Dear colleague,

The partition function of the periodic Ising chain is, apart from a nonvanishing factor, a polynomial in a variable set by the field, and its zeros can be found in closed form. I derive them for you twice: first from the eigenvalues of a $2\times2$ transfer matrix, then from a count of dimers that turns the partition function into an $N\times N$ determinant. I then connect them with the magnetisation, follow them to infinite temperature, where they meet in one point, and set out what each route assumes.

\subsection*{Conventions and result}

Take $N\ge3$ spins $s_n=\pm1$ on a ring, $s_{N+1}=s_1$, with energy
\begin{equation}
E=-J\sum_{n=1}^{N}s_ns_{n+1}-h\sum_{n=1}^{N}s_n .
\end{equation}
The coupling $J>0$ is the same on every bond, and the field $h$, measured as an energy, is the same on every site. At temperature $T$ define
\begin{equation}
K=\frac{J}{k_BT},\quad b=\frac{h}{k_BT},\quad z=e^{-2b},\quad u=e^{-2K},\quad r=\sqrt{1-u^2}.
\end{equation}
Until I say otherwise $0<K<\infty$, so that $u$ and $r$ both lie strictly between 0 and 1.

Call a bond between unlike spins a wall. A configuration with $W$ walls and $N_-$ down spins has $\sum_n s_ns_{n+1}=N-2W$ and total spin $M=N-2N_-$. The partition function is therefore $Z_N=e^{NK}Q_N$, with
\begin{equation}\label{eq:Q}
Q_N=\sum_{\{s\}}u^We^{bM}=e^{Nb}P_N(z),\qquad P_N(z)=\sum_{\{s\}}u^Wz^{N_-}.
\end{equation}
The two configurations without walls give $P_N$ the constant term 1 and the leading term $z^N$. It thus has $N$ zeros, counted with multiplicity, and none lies at $z=0$. These are the Yang--Lee zeros.

I write $z=e^{i\theta}$ and $b=-i\theta/2$, so that $\cosh b=\cos(\theta/2)$. At this stage $\theta$ is complex, with $0\le\mathrm{Re}\,\theta<2\pi$, which covers every $z\ne0$ once. Both routes use the following fact. For real $\xi$ and $\eta$,
\begin{equation}\label{eq:lemma}
\cos(\xi+i\eta)=\cos\xi\cosh\eta-i\sin\xi\sinh\eta .
\end{equation}
If this is real and $\eta\ne0$, then $\sin\xi=0$ and its modulus exceeds 1. Hence a real value of $\cos(\theta/2)$ between $-1$ and $1$ fixes one real $\theta$ in $(0,2\pi)$, that is, one point on the unit circle.

The result has three parts. First, the zeros are $z_j=e^{i\theta_j}$ with
\begin{equation}\label{eq:zeros}
\cos\frac{\theta_j}{2}=\sqrt{1-e^{-4K}}\,\cos\varphi_j,\qquad \varphi_j=\frac{(2j-1)\pi}{2N},\qquad j=1,\dots,N.
\end{equation}
Second, let $g(\theta)\,d\theta$ be the fraction of zeros in $d\theta$ as $N\to\infty$, so that $g$ integrates to 1. Then
\begin{equation}\label{eq:g}
g(\theta)=\frac{1}{2\pi}\,\frac{|\sin(\theta/2)|}{\sqrt{\sin^2(\theta/2)-e^{-4K}}},\qquad \theta_0<\theta<2\pi-\theta_0,
\end{equation}
and $g=0$ on the rest of the circle. Third, the edge $\theta_0$, which lies in $(0,\pi)$, and the edge exponent $\sigma$, defined by $g\propto(\theta-\theta_0)^\sigma$ as $\theta$ decreases to $\theta_0$, are given by
\begin{equation}\label{eq:edge}
\sin\frac{\theta_0}{2}=e^{-2K},\qquad \sigma=-\frac12 .
\end{equation}

\subsection*{First route: the transfer matrix}

Share the field term of each spin equally between its two bonds. The weight in (\ref{eq:Q}) becomes a product of bond factors $V(s_n,s_{n+1})$, where $V(s,s')=u^{(1-ss')/2}e^{b(s+s')/2}$. Summing over the spins multiplies these matrices, and closing the ring takes the trace:
\begin{equation}
Q_N=\mathrm{tr}\,V^N,\qquad V=\left(\begin{array}{cc}e^{b}&u\\ u&e^{-b}\end{array}\right).
\end{equation}
Since $\mathrm{tr}\,V=2\cosh b$ and $\det V=1-u^2=r^2$, the eigenvalues are
\begin{equation}
\lambda_\pm=\cosh b\pm\sqrt{\sinh^2b+u^2}.
\end{equation}
Any complex square matrix is similar to a triangular one with its eigenvalues on the diagonal. Therefore $Q_N=\lambda_+^N+\lambda_-^N$ for all complex $b$, including the values at which the eigenvalues coincide.

The product of the eigenvalues is $r^2\ne0$, so we may write them as $re^{i\varphi}$ and $re^{-i\varphi}$ with a complex angle $\varphi$. Their sum and the sum of their $N$th powers then read
\begin{equation}\label{eq:phi}
\cos\frac{\theta}{2}=r\cos\varphi,\qquad Q_N=2r^N\cos N\varphi .
\end{equation}
A zero of $Q_N$ requires $e^{2iN\varphi}=-1$. This makes $\varphi$ real and an odd multiple of $\pi/(2N)$. Because the cosine is even and has period $2\pi$, the distinct values of $\cos\varphi$ come from the $N$ odd multiples between 0 and $\pi$, which are the $\varphi_j$.

Each number $r\cos\varphi_j$ is real and smaller than 1 in modulus. By (\ref{eq:lemma}) it gives one real angle $\theta_j$, and these angles increase with $j$. We have found $N$ distinct zeros of a polynomial of degree $N$, so the list is complete and each zero is simple. This proves (\ref{eq:zeros}).

For the density, observe that the $\varphi_j$ are the midpoints of $N$ equal intervals filling $[0,\pi]$. The fraction of zeros with angle below $\theta$ therefore differs by at most $1/(2N)$ from $\varphi(\theta)/\pi$, where
\begin{equation}
\varphi(\theta)=\arccos\frac{\cos(\theta/2)}{r}.
\end{equation}
As $\varphi$ runs from 0 to $\pi$, the angle $\theta$ runs from $\theta_0$ to $2\pi-\theta_0$, with $\cos(\theta_0/2)=r$. This is the same as $\sin(\theta_0/2)=u$, the edge in (\ref{eq:edge}). At the edge $\varphi=0$, so it is a point where the two eigenvalues of $V$ coincide.

Differentiating the first relation in (\ref{eq:phi}) gives $\frac12\sin(\theta/2)\,d\theta=r\sin\varphi\,d\varphi$, while
\begin{equation}
r\sin\varphi=\sqrt{r^2-\cos^2(\theta/2)}=\sqrt{\sin^2(\theta/2)-u^2}.
\end{equation}
In the limit $N\to\infty$ we obtain
\begin{equation}
g(\theta)=\frac1\pi\frac{d\varphi}{d\theta}=\frac{1}{2\pi}\,\frac{\sin(\theta/2)}{\sqrt{\sin^2(\theta/2)-u^2}} .
\end{equation}
This is (\ref{eq:g}), since $\sin(\theta/2)$ is positive on the arc; the modulus in (\ref{eq:g}) keeps the formula valid when $\theta$ is shifted by $2\pi$. The integral of $g$ is the total change of $\varphi/\pi$, which is 1.

To find the exponent, factorise the expression under the root:
\begin{equation}\label{eq:factor}
\sin^2\frac\theta2-u^2=\sin\frac{\theta-\theta_0}{2}\,\sin\frac{\theta+\theta_0}{2}.
\end{equation}
With $\epsilon=\theta-\theta_0$ the right side is $\frac12\epsilon\sin\theta_0+O(\epsilon^2)=ur\epsilon+O(\epsilon^2)$. The numerator $\sin(\theta/2)$ tends to $u$, and so
\begin{equation}\label{eq:amp}
g=\frac{1}{2\pi}\sqrt{\frac ur}\;\epsilon^{-1/2}\,\bigl[1+O(\epsilon)\bigr].
\end{equation}
Thus $\sigma=-1/2$, and the first derivation is complete.

\subsection*{Second route: dimers and a Hermitian determinant}

Start again from (\ref{eq:Q}) and walk once round the ring. Walls of the kind $(+,-)$ alternate with walls of the kind $(-,+)$, so the two kinds are equal in number. We may therefore give the weight $u^2=1-r^2$ to each wall of the first kind and the weight 1 to each wall of the second:
\begin{equation}\label{eq:walls}
u^W=\prod_{n=1}^N\bigl(1-r^2p_n\bigr),\qquad p_n=\frac{(1+s_n)(1-s_{n+1})}{4}.
\end{equation}
Here $p_n$ is 1 if $(s_n,s_{n+1})=(+,-)$ and 0 otherwise.

Expand the product. Each term selects a set of bonds and carries a factor $-r^2p_n$ for each of them. Two selected bonds cannot share a site: $p_np_{n+1}=0$, because the spin $s_{n+1}$ would have to be both down and up. The surviving sets consist of bonds with no site in common, which I call dimers.

For a given set of dimers the spin sum factorises. The two spins of a dimer are fixed at $(+,-)$, and their field factors $e^be^{-b}$ cancel. Each uncovered spin is free and contributes
\begin{equation}
y=e^b+e^{-b}=2\cos\frac\theta2 .
\end{equation}
If $D_k$ is the number of ways to place $k$ dimers on the ring, then
\begin{equation}\label{eq:dimer}
Q_N=\sum_{k=0}^{\lfloor N/2\rfloor}D_k\,(-r^2)^k\,y^{N-2k}.
\end{equation}
On five sites, for example, there are five placements of one dimer and five of two, so $Q_5=y^5-5r^2y^3+5r^4y$.

We can find the zeros of (\ref{eq:dimer}) without evaluating the $D_k$. Introduce the $N\times N$ matrix $A$ with entries
\begin{equation}
A_{n,n+1}=e^{i\gamma},\qquad A_{n+1,n}=e^{-i\gamma},
\end{equation}
where indices are taken modulo $N$, all other entries vanish, and the real phase $\gamma$ is still to be chosen. Expand $\det(y\mathbf{1}-rA)$ as a sum over permutations. In a nonvanishing term each site is sent to itself or to a neighbour, so the permutation is built from three kinds of cycle.

A fixed site contributes $y$. An exchange of two neighbours contributes its sign $-1$ times $(-re^{i\gamma})(-re^{-i\gamma})$, that is $-r^2$, the weight of a dimer. A cycle of three or more sites cannot reverse direction without revisiting a site, so it must run round the whole ring. There are two such cycles, one in each direction, and they contribute $(-1)^{N-1}(-r)^Ne^{\pm iN\gamma}=-r^Ne^{\pm iN\gamma}$.

The permutations made of fixed sites and exchanges correspond one to one with the dimer placements in (\ref{eq:dimer}). Adding the two long cycles gives
\begin{equation}
\det(y\mathbf{1}-rA)=Q_N-2r^N\cos N\gamma .
\end{equation}
Now choose $\gamma=\pi/(2N)$. The long cycles cancel, and
\begin{equation}\label{eq:det}
Q_N=\det(y\mathbf{1}-rA).
\end{equation}

The zeros are thus at $y=ra$, where $a$ is an eigenvalue of $A$. The matrix is Hermitian, so $a$ is real. The moduli of the entries in each row add up to 2, so $|a|\le2$ by Gershgorin's theorem. Hence $\cos(\theta/2)=ra/2$ is real and smaller than 1 in modulus, and (\ref{eq:lemma}) puts every zero on the unit circle before any eigenvalue has been calculated.

The eigenvectors of $A$ are the $N$ plane waves with components $e^{2\pi iln/N}$, $l=0,\dots,N-1$. Applying $A$ to them gives
\begin{equation}
a_l=2\cos q_l,\qquad q_l=\frac{2\pi l}{N}+\gamma=\frac{(4l+1)\pi}{2N}.
\end{equation}
The integers $4l+1$ below $2N$ are $1,5,9,\dots$. Those above $2N$ can be replaced by $4N-(4l+1)$ without changing the cosine, and they then supply $3,7,11,\dots$. Together the two sets contain each odd number from 1 to $2N-1$ once. The eigenvalues are therefore the numbers $2\cos\varphi_j$, and
\begin{equation}\label{eq:prod}
Q_N=\prod_{j=1}^N\bigl(2\cosh b-2r\cos\varphi_j\bigr).
\end{equation}
Setting each factor to zero proves (\ref{eq:zeros}) a second time.

The density of zeros follows from the density of eigenvalues. Taken modulo $2\pi$, the $q_l$ are equally spaced, and as $N\to\infty$ they fill $(-\pi,\pi)$ with density $1/(2\pi)$. Each $a$ in $(-2,2)$ comes from two values of $q$, at both of which $|da/dq|=\sqrt{4-a^2}$. The normalised density of eigenvalues is therefore
\begin{equation}
\rho(a)=\frac{1}{\pi\sqrt{4-a^2}} .
\end{equation}
Change variable by $a=(2/r)\cos(\theta/2)$, for which $|da/d\theta|=|\sin(\theta/2)|/r$. Then
\begin{equation}
g(\theta)=\rho(a)\left|\frac{da}{d\theta}\right|=\frac{|\sin(\theta/2)|}{2\pi\sqrt{r^2-\cos^2(\theta/2)}},
\end{equation}
which is (\ref{eq:g}) because $r^2=1-e^{-4K}$. The top of the spectrum, $a=2$, gives $\cos(\theta_0/2)=r$ and hence $\sin(\theta_0/2)=e^{-2K}$.

On this route the exponent comes from the shape of the spectrum at its maximum. There $a=2-q^2+O(q^4)$, while the change of variable gives $a=2-(u/r)\epsilon+O(\epsilon^2)$ with $\epsilon=\theta-\theta_0$. To leading order, the zeros within $\epsilon$ of the edge are those with $|q|<\sqrt{u\epsilon/r}$, and their fraction is
\begin{equation}
\int_{\theta_0}^{\theta_0+\epsilon}g\,d\theta\simeq\frac1\pi\sqrt{\frac{u\epsilon}{r}} .
\end{equation}
A density proportional to $\epsilon^\sigma$ gives a fraction proportional to $\epsilon^{1+\sigma}$, so $\sigma=-1/2$, with the same amplitude as in (\ref{eq:amp}). Putting $q=\pi/(2N)$ also tells you how the first zero of a finite ring approaches the edge as $N$ grows at fixed $K$:
\begin{equation}\label{eq:first}
\theta_1-\theta_0\simeq\frac ru\,\frac{\pi^2}{4N^2}.
\end{equation}

\subsection*{The edge from the magnetisation}

You can locate the edge from data at real fields. The magnetisation per spin is $m=N^{-1}\partial\ln Q_N/\partial b$. For real $b$, the product (\ref{eq:prod}) turns it into a sum over zeros, which becomes an integral as $N\to\infty$:
\begin{equation}\label{eq:m}
m=\int_{\theta_0}^{2\pi-\theta_0}\frac{g(\theta)\sinh b\;d\theta}{\cosh b-\cos(\theta/2)}=\frac1\pi\int_0^\pi\frac{\sinh b\;d\varphi}{\cosh b-r\cos\varphi}=\frac{\sinh b}{\sqrt{\sinh^2b+u^2}} .
\end{equation}
The last step uses $\int_0^\pi d\varphi/(C-r\cos\varphi)=\pi/\sqrt{C^2-r^2}$ for $C>r$. Since $u>0$, this function is analytic at every real $b$, so the chain has no transition in the field at $T>0$. Its slope at zero field is
\begin{equation}
\chi=\left.\frac{\partial m}{\partial b}\right|_{b=0}=\frac1u=\frac{1}{\sin(\theta_0/2)} .
\end{equation}
A made-up reading $\chi=1.25$ for this model would thus mean $K=0.112$ and an edge at 1.85 rad.

Continued to imaginary field inside the gap, $0\le\theta<\theta_0$, the magnetisation is
\begin{equation}\label{eq:mi}
m=\frac{-i\sin(\theta/2)}{\sqrt{u^2-\sin^2(\theta/2)}} .
\end{equation}
By (\ref{eq:factor}) it diverges as $(\theta_0-\theta)^{-1/2}$, with the same exponent as the density on the other side of the edge.

\subsection*{Infinite temperature}

Let $T\to\infty$ at fixed $J$, keeping $z$ as the independent variable, so that $h$ scales with $T$. Then $K\to0$, $u\to1$ and $r\to0$. Walls cost nothing, the sum (\ref{eq:Q}) factorises over sites, and
\begin{equation}
P_N(z)=(1+z)^N .
\end{equation}
All $N$ zeros sit at $z=-1$. On the first route this happens because $\det V$ vanishes and the eigenvalues become $2\cosh b$ and 0. On the second the dimer weight vanishes, leaving $Q_N=y^N$.

For small positive $K$ the zeros occupy an arc centred on $\theta=\pi$. Its half-width $w=\pi-\theta_0$ obeys $\sin(w/2)=r$. Expanding $r=2\sqrt K\,[1-K+O(K^2)]$ and then the inverse sine gives
\begin{equation}
w=2\arcsin r=4\sqrt K\left[1-\frac K3+O(K^2)\right].
\end{equation}
Every zero satisfies $|\theta_j-\pi|<w$, whatever $N$ is, so the collapse is uniform in $N$ and the width shrinks as $T^{-1/2}$. The table shows the approach for four chosen couplings, with angles in radians and the first zero evaluated for $N=8$.

\begin{center}
\begin{tabular}{ccccc}
$K$ & $\theta_0$ & $\theta_1$ & $w$ & $4\sqrt K$\\
\hline
1 & 0.2715 & 0.4764 & 2.8701 & 4.0000\\
0.1 & 1.9184 & 1.9452 & 1.2232 & 1.2649\\
0.01 & 2.7429 & 2.7507 & 0.3987 & 0.4000\\
0.001 & 3.0151 & 3.0176 & 0.1264 & 0.1265
\end{tabular}
\end{center}

To resolve the shrinking arc, put $\theta=\pi+wx$ with $-1<x<1$. The expression under the root in (\ref{eq:g}) becomes $\sin^2(w/2)-\sin^2(wx/2)$, and the numerator tends to 1. Hence
\begin{equation}
\lim_{K\to0}w\,g(\pi+wx)=\frac{1}{\pi\sqrt{1-x^2}} .
\end{equation}
The rescaled density keeps an inverse square root at each end, while $g$ itself, with unit weight on a vanishing interval, tends to $\delta(\theta-\pi)$.

The plot below shows the density (\ref{eq:g}) for $K=1$, $0.1$ and $0.01$, with the inverse-square-root divergences at the edges cut off at finite height. At $K=1$ the zeros cover most of the circle, and away from the edges $g$ stays close to its zero-temperature value $1/(2\pi)$. As $K$ falls, the two edges move towards $\theta=\pi$ and the same unit weight is squeezed into an ever narrower arc.

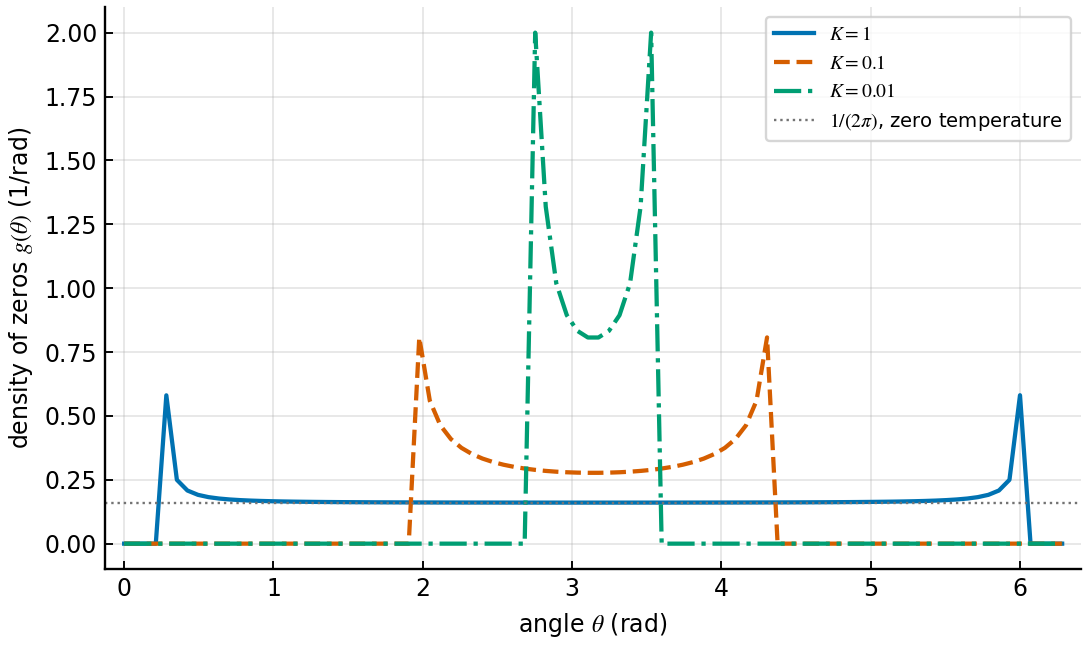

The exponent is thus $-1/2$ for every $K>0$, however small. At $K=0$ the two edges have merged, and both factors in (\ref{eq:factor}) vanish at $\theta=\pi$. Equation (\ref{eq:m}) becomes $m=\tanh b=(1-z)/(1+z)$, and (\ref{eq:mi}) becomes $-i\tan(\theta/2)$. The two square-root singularities have combined into a simple pole at $z=-1$.

\subsection*{What each route assumes}

Both routes take two-valued spins, a closed ring, a uniform coupling between nearest neighbours and a uniform field. Neither invokes the Lee--Yang circle theorem; each proves its statement for this chain.

The first route uses the nearest-neighbour form to write the weight as a product of $2\times2$ matrices, uniformity to make that product a power, and periodicity to make it a trace. It needs $\det V\ne0$, that is $K\ne0$, to introduce the angle $\varphi$. It does not need $V$ to be Hermitian or diagonalisable. Both eigenvalues are retained throughout, since at a zero they have the same modulus $r$ and their $N$th powers cancel.

The second route uses periodicity to pair the two kinds of wall, and the uniform coupling to move the weight of one kind onto the other in (\ref{eq:walls}). It uses the uniform field to cancel the field factors on a dimer and to give all uncovered sites the same weight. It needs $N\ge3$, so that each site has two distinct neighbours and the long cycles differ from the exchanges. The phase $\gamma$ is an auxiliary choice and leaves the boundary condition on the spins unchanged. The identity (\ref{eq:det}) involves no division by $r$ and holds at infinite temperature as it stands.

The sign of $J$ enters both routes at the same step, where $r\cos\varphi_j$ is taken to be real. For $J<0$ the algebra leading to (\ref{eq:phi}) and (\ref{eq:prod}) goes through with $r^2<0$, and the zeros obey
\begin{equation}
z_j+\frac1{z_j}=4r^2\cos^2\varphi_j-2\le-2 .
\end{equation}
They then lie on the negative real axis, so the arc requires ferromagnetic coupling.

Finally, both routes obtain the exponent by taking $N\to\infty$ first and $\theta\to\theta_0$ afterwards, at fixed $K$. A finite ring has isolated zeros, the first of which stays outside the gap by the distance whose large-$N$ form is (\ref{eq:first}). The amplitude in (\ref{eq:amp}) must also be finite and nonzero, which requires $0<u<1$. At $u=0$, zero temperature, $P_N=1+z^N$, the gap closes and the density is the constant $1/(2\pi)$. At $u=1$, infinite temperature, all zeros lie at $z=-1$. At every temperature between these limits the chain has an edge at $\sin(\theta_0/2)=e^{-2K}$ with $\sigma=-1/2$.